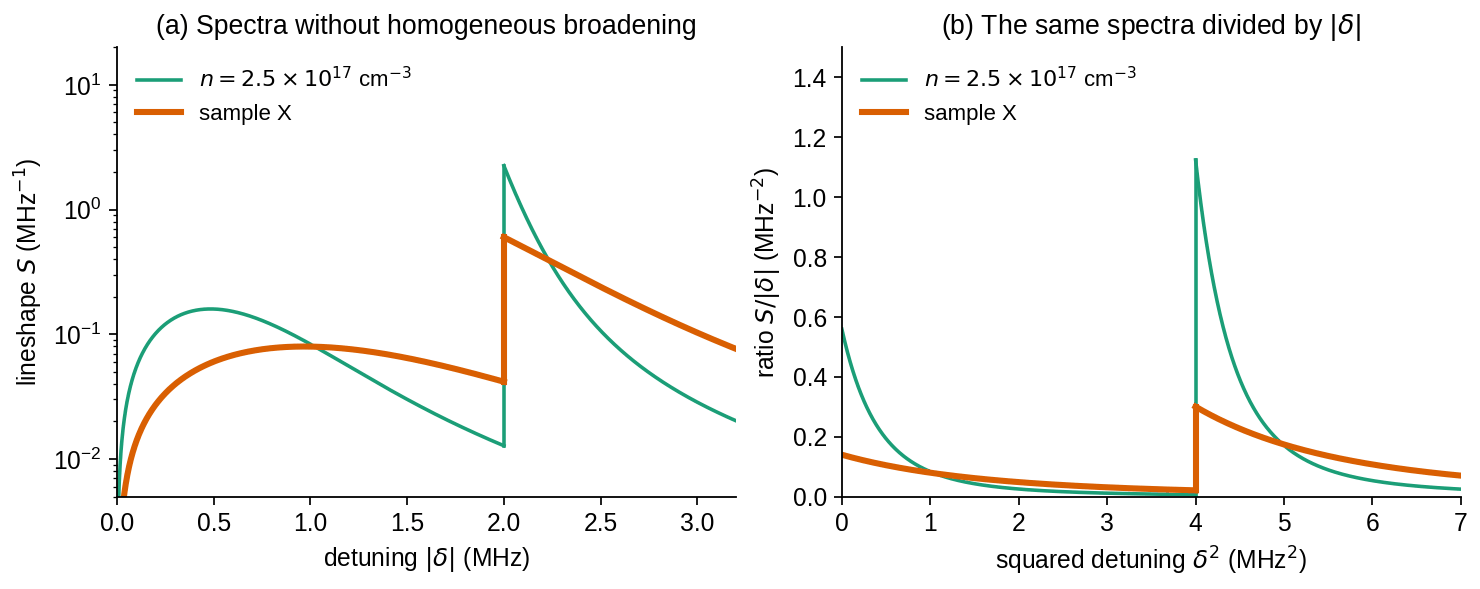

Hi Leilani,

For sample X, use a total charge density of **7 × 10¹⁷ cm⁻³**, counting both signs.

You can get it from the broad humps below 2 MHz in panel (a). These are calculated spectra of NV centres in diamond, surrounded by static, randomly placed charges. In the hump, the detuning is proportional to the electric field across the NV axis, so the frequency scale of the hump is a field scale. Compare the two maxima: the orange one sits at twice the detuning of the teal one. Typical fields in X are therefore twice as strong.

Twice the field takes more than twice the charge. A charge at distance $r$ gives a field proportional to $1/r^2$, and the typical spacing goes as $n^{-1/3}$, where $n$ is the density. The field scale thus grows as $n^{2/3}$, and

$$n_X = 2^{3/2}\times 2.5\times10^{17}\ \mathrm{cm^{-3}} \approx 7\times10^{17}\ \mathrm{cm^{-3}}.$$

Panel (b) lets you check this without locating a flat maximum. Read both curves at the left edge, $\delta^2=0$, and divide teal by orange. The square root of that ratio is again the field factor. The square arises because a near-zero transverse field needs two components to be small at once: doubling the field scale spreads the same probability over four times the area in the field plane.

The jump's position won't help you: hyperfine coupling to the nitrogen nucleus fixes it at 2 MHz in both samples. Its height does carry the density, and in (b) it shrinks by the same factor as the left-edge value.

The scaling assumes that both samples have the same dielectric constant and negligible strain. The curves also omit homogeneous broadening, which shifts the maxima and fills the central dip, so for a measured spectrum, fit the broadened lineshape instead.

Best,
Mateus